Response of the Poole-Frenkel turnover in an NbO2 cell to changed conditions

Question

An NbO2 memory cell sits on a cooled stage at T0 = 250 K and is driven by a slowly raised current. Its voltage first rises, reaches a maximum V_t, and then falls. How do the turnover voltage V_t, the film temperature T_t at the turnover and the turnover current I_t respond when one of the following is changed and the rest is kept?

(a) The stage is warmed by 20 K.
(b) The thermal resistance between film and stage is multiplied by 2.
(c) The conductance prefactor of the film is multiplied by 2.
(d) The field-lowering coefficient is multiplied by 0.9.

Model and conventions

The film has one uniform temperature T and carries the whole voltage V > 0. Its current is

I = G0 V exp[−φ/(kT)], with φ = Ea − B√V.

Here φ is the activation energy that remains after Poole-Frenkel lowering, and k is the Boltzmann constant. The parameters G0, Ea and B are positive and do not depend on T or V. Cooling is linear, so the steady state obeys

T − T0 = Rth I V.

The differential resistance dV/dI is taken along these steady states. The treatment assumes φ > 0.

The model cell has the assumed parameters Ea = 0.25 eV, B·(1 V)^½ = 0.08 eV, G0 = 0.01 A/V and Rth = 10⁶ K/W. All numerical results below belong to this model cell.

The turnover criterion

Write Δ = T − T0 and define two dimensionless quantities:

s = φΔ/(kT²), b = B√V/(2kT).

The logarithmic differential of the current law is

d ln I = (1 + b) d ln V + (φ/(kT²)) dT.

The heat balance gives dT = Δ (d ln I + d ln V). Inserting this and collecting terms yields

(1 − s) d ln I = (1 + b + s) d ln V,

dV/dI = (V/I) (1 − s)/(1 + b + s).

The denominator is positive, so the differential resistance vanishes at s = 1:

T − T0 = kT²/(Ea − B√V).

To see that this point is a voltage maximum, use T as the parameter along the curve. Eliminating I from the two laws gives

G0 Rth V² exp[−(Ea − B√V)/(kT)] = T − T0.   (heat balance in V and T)

At fixed T the left side increases with V, so each T > T0 has one voltage. With W the principal Lambert function, defined by W(z) exp W(z) = z, it is

√V = (4kT/B) W{ (B/(4kT)) [Δ exp(Ea/(kT))/(G0 Rth)]^¼ }.

Differentiating the heat balance gives

d ln V/dT = (1 − s)/[Δ(2 + b)],
d ln I/dT = (1 + b + s)/[Δ(2 + b)].

The current therefore rises with T, while the voltage rises for s < 1 and falls for s > 1. Where s = 1, V is stationary and so is φ, which leaves

ds/dT = (φ/k)(2T0 − T)/T³.

This is positive for T < 2T0. Every stationary point in that range is thus a maximum of V. Two maxima would need a minimum between them, so the range holds at most one turnover.

At given φ > 4kT0 the criterion is a quadratic equation in T. Its root below 2T0 is

T_t = (φ/(2k)) [1 − √(1 − 4kT0/φ)].

Together with the heat balance, this fixes V_t. For the model cell the result is V_t = 1.41 V, T_t = 300 K and I_t = 35.4 µA. The temperature rise is 50.1 K, and b = 1.84.

At the higher film temperature of 350 K, the voltage is 1.35 V and the current is 74.0 µA. The voltage is lower and the current higher than at the turnover. Since G0, Ea and B have stayed fixed, this negative differential resistance needs no structural or Mott transition. A voltage turnover by itself therefore does not prove such a transition.

Prediction by reasoning

Consider a small change of one parameter and ask what voltage would hold the film at the same temperature as before.

(a) A warmer stage leaves a smaller temperature difference to maintain. Less power is needed, so the voltage at that T is lower. V_t falls.

(b) A larger thermal resistance maintains the same temperature difference with less power. V_t falls.

(c) G0 and Rth enter the heat balance in V and T only as the product G0 Rth. Multiplying G0 by a factor therefore gives the same V_t and T_t as multiplying Rth by that factor. The currents differ: I_t = Δ/(Rth V_t), so with the factor 2 case (c) has 2 times the turnover current of case (b).

(d) A smaller B leaves a larger activation energy at the same voltage. The film conducts less, and more voltage is needed to supply the same power. V_t rises.

The temperature follows from the criterion in the form φ = kT²/(T − T0). At fixed T0 this function decreases with T for T0 < T < 2T0. In (b) and (c) the lower voltage makes φ larger, so T_t falls: better thermal insulation makes the film turn over at a lower temperature. In (a) the stage temperature also enters directly, and in (d) the changes of B and √V oppose each other. The differential relations below give both signs.

Size of the response

At the turnover ∂V/∂T = 0. A shift of T_t thus does not change V_t to first order, and the change of V_t equals the change of V at fixed T. The heat balance then gives

(a) d ln V_t = −dT0/[(2 + b)Δ],
(b), (c) d ln V_t = −d ln(G0 Rth)/(2 + b),
(d) d ln V_t = −[2b/(2 + b)] d ln B.

For the temperature, take the logarithmic differential of φ = kT²/(T − T0) and solve for dT:

dT_t = [T dT0 − TΔ d ln φ]/(2T0 − T).

From φ = Ea − B√V and kT/φ = Δ/T one has

d ln φ = −(bΔ/T)(2 d ln B + d ln V_t).

Inserting the voltage responses gives

(a) dT_t = dT0 {1 + (4 + b)Δ/[(2 + b)(2T0 − T)]},
(b), (c) dT_t = −bΔ²/[(2 + b)(2T0 − T)] · d ln(G0 Rth),
(d) dT_t = 4bΔ²/[(2 + b)(2T0 − T)] · d ln B.

The remaining signs can now be read off. In (a) the film temperature at turnover rises by more than the stage temperature, so Δ grows. As V_t falls, I_t = Δ/(Rth V_t) rises. In (d) a smaller B lowers T_t and Δ while V_t rises, so I_t falls. In (b) the current response is

d ln I_t = −{1 + b + bΔ/(2T0 − T)}/(2 + b) · d ln Rth,

which is negative. In (c) it is

d ln I_t = {1 − bΔ/(2T0 − T)}/(2 + b) · d ln G0.

Here the lower voltage raises the current and the smaller temperature rise reduces it. For the model cell bΔ/(2T0 − T) = 0.461, which is below 1, so I_t rises.

For finite changes, the coefficients are held at their original values and the relations are integrated. This gives the estimates

(a) V_t = 1.27 V, T_t = 328 K,
(b), (c) V_t = 1.18 V, T_t = 296 K,
(d) V_t = 1.56 V, T_t = 298 K.

Full calculation

The criterion and the heat balance are now solved again with each changed parameter, without the small-change approximation.

Case | V_t (V) | T_t (K) | T_t − T0 (K) | I_t (µA)
Original | 1.41 | 300 | 50.1 | 35.4
(a) Warmer stage | 1.28 | 328 | 58.2 | 45.5
(b) Larger Rth | 1.18 | 296 | 46.4 | 19.7
(c) Larger G0 | 1.18 | 296 | 46.4 | 39.4
(d) Smaller B | 1.56 | 298 | 47.7 | 30.6

In the last three rows and the first, T0 is the original stage temperature; in row (a) it is the raised one.

All predicted signs are confirmed. The estimated voltages agree with the solved ones within 1 percent, and the estimated temperatures within 1 K.

The curves for larger Rth and larger G0 peak at the same voltage, but at different currents. The figure shows the steady-state voltage against the current for the original cell and the four changed cells. The original has T0 = 250 K, Ea = 0.25 eV, B·(1 V)^½ = 0.08 eV, G0 = 0.01 A/V and Rth = 10⁶ K/W, and each other curve changes only the parameter named in its label.

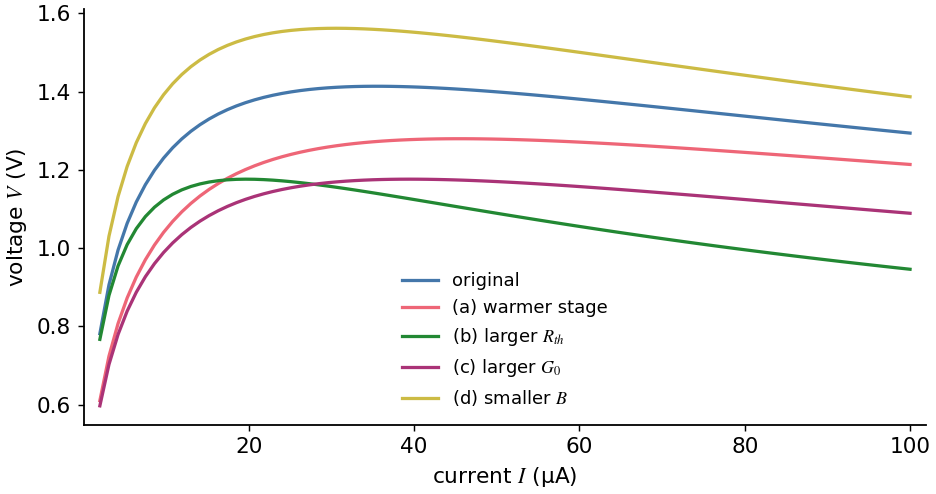

Answer

The relative changes of V_t are −9.49 % in (a), −16.8 % in both (b) and (c), and 10.5 % in (d). T_t rises in (a) and falls in (b), (c) and (d). I_t rises in (a) and (c) and falls in (b) and (d). Cases (b) and (c) cannot be told apart by V_t or T_t, but their turnover currents move in opposite directions.